# Huang–Rhys factors and reorganisation energy from a resolved two-mode progression

## Model and statement

A model point defect in a gate oxide has two non-degenerate electronic states, g and e, coupled to two localised modes $k=a,b$. The premises are:

- Both states have harmonic potentials with the same normal coordinates and the same angular frequencies $\omega_k$. The minimum of e is shifted by $K_k$ along the mass-weighted coordinate $Q_k$.
- The transition dipole does not depend on $Q_k$ (Condon approximation), and the refractive index is constant over the bands.
- Each transition starts from the vibrational ground level of its initial electronic state.

Intensities are *reduced*: the absorption coefficient is divided by the photon energy, and the emitted photon rate per energy interval by its cube. The energy of the origin line is $E_{00}$, and $\varepsilon_k=\hbar\omega_k$.

**Band shape.** The absorption line with $v_a$ and $v_b$ quanta in the final state lies at $E_{00}+v_a\varepsilon_a+v_b\varepsilon_b$ and carries the fraction

$$I(v_a,v_b)=\prod_k e^{-S_k}\frac{S_k^{v_k}}{v_k!},\qquad S_k=\frac{\omega_kK_k^2}{2\hbar}. \tag{1}$$

The reorganisation energy is $\lambda=S_a\varepsilon_a+S_b\varepsilon_b$. The centres of gravity of reduced absorption and emission differ by $2\lambda$.

**Inversion.** Let the six lines with at most two quanta in total have energies $E_{v_av_b}$ and reduced areas $A_{v_av_b}$, and put $y_{v_av_b}=\ln(v_a!\,v_b!\,A_{v_av_b})$. Unweighted least squares gives

$$\varepsilon_a=\tfrac15\left[2(E_{20}-E_{00})+E_{11}-E_{01}\right],\qquad \ln S_a=\tfrac15\left[2(y_{20}-y_{00})+y_{11}-y_{01}\right]. \tag{2}$$

Exchanging the two indices on every line gives the formulas for mode $b$.

**Errors.** Let all errors be independent, with standard uncertainty $\sigma_E$ for each line energy and relative standard uncertainty $r$ for each area. To first order in the errors,

$$\sigma(\varepsilon_k)=\sqrt{\tfrac25}\,\sigma_E,\qquad \frac{\sigma(S_k)}{S_k}=\sqrt{\tfrac25}\,r,\qquad \frac{\sigma(K_k)}{|K_k|}=\sqrt{\tfrac1{10}\left(r^2+\frac{\sigma_E^2}{\varepsilon_k^2}\right)}, \tag{3}$$

and, with $\lambda_k=S_k\varepsilon_k$,

$$\sigma^2(\lambda)=\tfrac25\left[r^2(\lambda_a^2+\lambda_b^2+\lambda_a\lambda_b)+\sigma_E^2(S_a^2+S_b^2+S_aS_b)\right]. \tag{4}$$

## Data

The following values were made for this exercise and rounded as data are. The sample temperature is 10 K.

| Line $(v_a,v_b)$ | Energy (meV) | Reduced area (arbitrary units) |
|---|---:|---:|
| (0,0) | 2400 | 100.0 |
| (1,0) | 2461 | 84.0 |
| (0,1) | 2545 | 45.1 |
| (2,0) | 2519 | 32.9 |
| (1,1) | 2606 | 38.6 |
| (0,2) | 2690 | 10.7 |

The uncertainties are $\sigma_E=$ 1 meV and $r=$ 3 per cent. A separate run over the complete bands puts the centre of gravity of reduced emission $\Delta=$ 236 meV below that of reduced absorption, with a standard uncertainty of 4 meV. Its error is independent of those in the table.

## Inferred parameters

Equations (2) and (3) give the mode parameters. The shift follows from $|K_k|=\hbar\sqrt{2S_k/\varepsilon_k}$; its sign remains undetermined because $S_k$ contains $K_k^2$.

| Quantity | Mode $a$ | Mode $b$ |
|---|---:|---:|
| $\varepsilon_k$ (meV) | 59.8 ± 0.6 | 145.0 ± 0.6 |
| $S_k$ | 0.820 ± 0.016 | 0.462 ± 0.009 |
| $\lvert K_k\rvert$ (amu$^{1/2}$ Å) | 0.339 ± 0.004 | 0.163 ± 0.002 |

The reorganisation energy is $\lambda=$ 116.0 ± 2.0 meV. The origin carries the fraction $e^{-S_a-S_b}=$ 0.278 ± 0.006 of the reduced absorption.

Three checks use information left over from the fit:

- **Residuals.** Six data and three fitted constants leave three degrees of freedom. The sum of squared residuals divided by the variance is 2.70 for the energies and 2.21 for the logarithmic areas. Both are below their expected value of 3.
- **Temperature.** The Boltzmann ratio $e^{-\varepsilon_a/k_BT}$ is 7.3 × 10⁻³¹, and that of mode $b$ is smaller still, which supports the premise on the initial level.
- **Emission.** The fit predicts a separation $2\lambda=$ 232.0 ± 4.1 meV. It differs from the measured $\Delta$ by less than the combined standard uncertainty of 5.7 meV.

## Proof of the band shape

For one mode, use $q=Q\sqrt{\omega/\hbar}$ and $d=K\sqrt{\omega/\hbar}$, so that $d^2=2S$. The lowering operators of the initial and final oscillators are

$$\hat a=\frac1{\sqrt2}\left(q+\frac{d}{dq}\right),\qquad \hat b=\hat a-\frac{K}{\sqrt2}\sqrt{\frac{\omega}{\hbar}} .$$

Let $|0\rangle$ be the initial ground level and $|v\rangle'$ the levels of the shifted oscillator. Since $\hat a|0\rangle=0$, the state $|0\rangle$ is an eigenstate of $\hat b$ with eigenvalue $-d/\sqrt2$. Taking the matrix element of $\hat b$ with ${}'\langle v|$ gives

$$\sqrt{v+1}\;{}'\langle v+1|0\rangle=-\frac{d}{\sqrt2}\;{}'\langle v|0\rangle,
\qquad\text{hence}\qquad I(v+1)=\frac{S}{v+1}\,I(v).$$

Iteration gives $I(v)=I(0)S^v/v!$. The levels $|v\rangle'$ form a complete set, so the fractions sum to one and $I(0)=e^{-S}$. With common normal coordinates the two-mode wavefunctions factorise, which proves (1). Equal frequencies give equal zero-point energies, so $E_{00}$ is also the energy difference of the two minima.

The mean of each Poisson distribution is $S_k$. The absorption centre is therefore $E_{00}+\lambda$. Emission starts from the ground level of e, and the same argument with $K_k\to-K_k$ gives the same fractions at $E_{00}-v_a\varepsilon_a-v_b\varepsilon_b$. Its centre is $E_{00}-\lambda$, and the difference is $2\lambda$. Since $S_k\hbar\omega_k=\omega_k^2K_k^2/2$, $\lambda$ is also the potential energy released when the vertically excited defect relaxes to its new minimum.

The centres have to be taken over the complete bands. With $S=S_a+S_b$, restricting the absorption sum to the six tabulated lines gives

$$\frac{\sum (v_a\varepsilon_a+v_b\varepsilon_b)\,I}{\sum I}=\lambda\,\frac{1+S}{1+S+S^2/2},$$

because $v_kI(\ldots,v_k,\ldots)=S_kI(\ldots,v_k-1,\ldots)$ lowers the total number of quanta by one. For the inferred parameters this is 0.74 of $\lambda$.

## Proof of the inversion

By (1), both data columns are linear in the quantum numbers:

$$E_{v_av_b}=E_{00}+v_a\varepsilon_a+v_b\varepsilon_b,\qquad y_{v_av_b}=y_{00}+v_a\ln S_a+v_b\ln S_b .$$

In the fit, the constants $E_{00}$ and $y_{00}$ on the right are free parameters. Both problems then share one design matrix $X$, whose rows are $(1,v_a,v_b)$. Over the six lines $\sum v_k=4$, $\sum v_k^2=6$ and $\sum v_av_b=1$, so

$$X^{\mathsf T}X=\begin{pmatrix}6&4&4\\4&6&1\\4&1&6\end{pmatrix},\qquad
(X^{\mathsf T}X)^{-1}=\frac1{10}\begin{pmatrix}7&-4&-4\\-4&4&2\\-4&2&4\end{pmatrix}. \tag{5}$$

The least-squares solution is $(X^{\mathsf T}X)^{-1}X^{\mathsf T}$ applied to the data column. Its second row gives line $(v_a,v_b)$ the weight $(-4+4v_a+2v_b)/10$, which is (2). The third row gives mode $b$.

## Proof of the error formulas

To first order $\delta y=\delta A/A$, so each $y$ has standard uncertainty $r$. The covariance matrix of the fitted constants is (5) multiplied by $\sigma_E^2$ or $r^2$. Its diagonal gives the first two results in (3). The single ratio $A_{10}/A_{00}$ also estimates $S_a$, but the variance of its logarithm is $2r^2$, five times that of the fit.

For the shift, $\ln|K_k|=\tfrac12(\ln S_k-\ln\varepsilon_k)+\text{constant}$. The two terms have independent errors, so the variance is $\tfrac14\cdot\tfrac25(r^2+\sigma_E^2/\varepsilon_k^2)$, as in (3).

For the reorganisation energy,

$$\delta\lambda=\sum_k\left(\lambda_k\,\delta\ln S_k+S_k\,\delta\varepsilon_k\right).$$

The off-diagonal element $\tfrac15$ in (5) couples the modes and enters twice. This produces the cross terms in (4). In the same way,

$$\sigma^2(S_a+S_b)=\tfrac25r^2(S_a^2+S_b^2+S_aS_b),$$

and multiplying its square root by $e^{-S_a-S_b}$ gives the uncertainty of the origin fraction.

## A systematic error that the residuals cannot show

Suppose that a calibration error multiplies every reduced intensity by $e^{\beta(E-E_{00})}$. Each $y$ in absorption then shifts by $\beta(v_a\varepsilon_a+v_b\varepsilon_b)$, which is linear in the quantum numbers. The fit absorbs it completely: the residuals stay unchanged, while $S_k$ is returned as $S_ke^{\beta\varepsilon_k}$. The inferred $2\lambda$ changes to first order by $2\beta M$, with $M=\sum_kS_k\varepsilon_k^2$.

If the same factor acts on emission, its lines appear with $S_ke^{-\beta\varepsilon_k}$. The measured separation becomes

$$\Delta=\sum_kS_k\varepsilon_k\left(e^{\beta\varepsilon_k}+e^{-\beta\varepsilon_k}\right),$$

which has no term linear in $\beta$. Comparing the two spectra therefore determines the tilt to first order:

$$\beta=\frac{2\lambda_{\text{fit}}-\Delta}{2M}.$$

The data give $\beta=$ -0.16 ± 0.23 eV$^{-1}$, where the uncertainty is evaluated for the hypothesis $\beta=0$. Under that hypothesis the numerator has zero expectation to first order, so the error of $M$ does not contribute at this order. The result is compatible with no tilt within one standard uncertainty.

The tilt $\beta$ is varied in the plot, with the true mode parameters held at $S_a=$ 0.820, $S_b=$ 0.462, $\varepsilon_a=$ 59.8 meV and $\varepsilon_b=$ 145.0 meV. The value $2\lambda_{\text{fit}}$ inferred from absorption rises steadily with $\beta$, while the separation $\Delta$ of the two centres stays nearly constant. The curves meet at $\beta=0$, and the signed gap between them reveals the tilt.

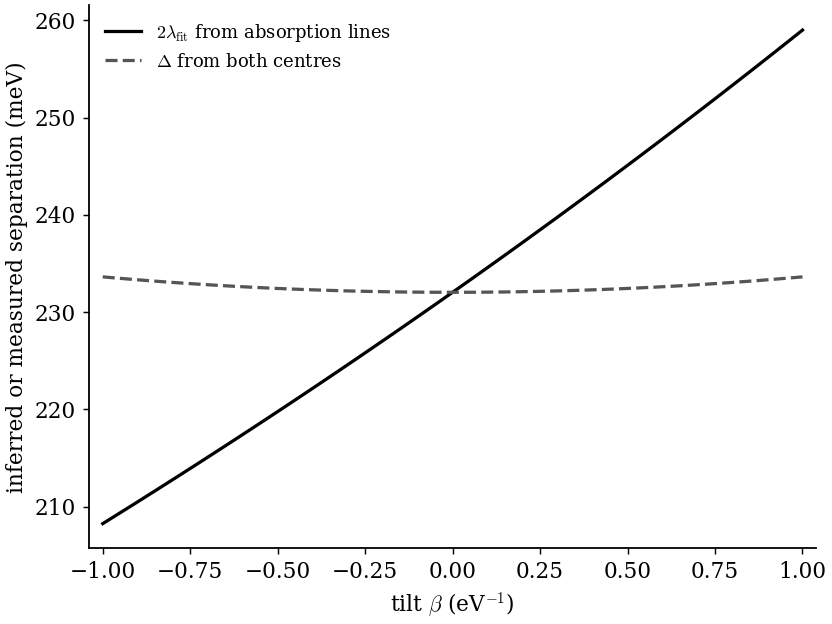

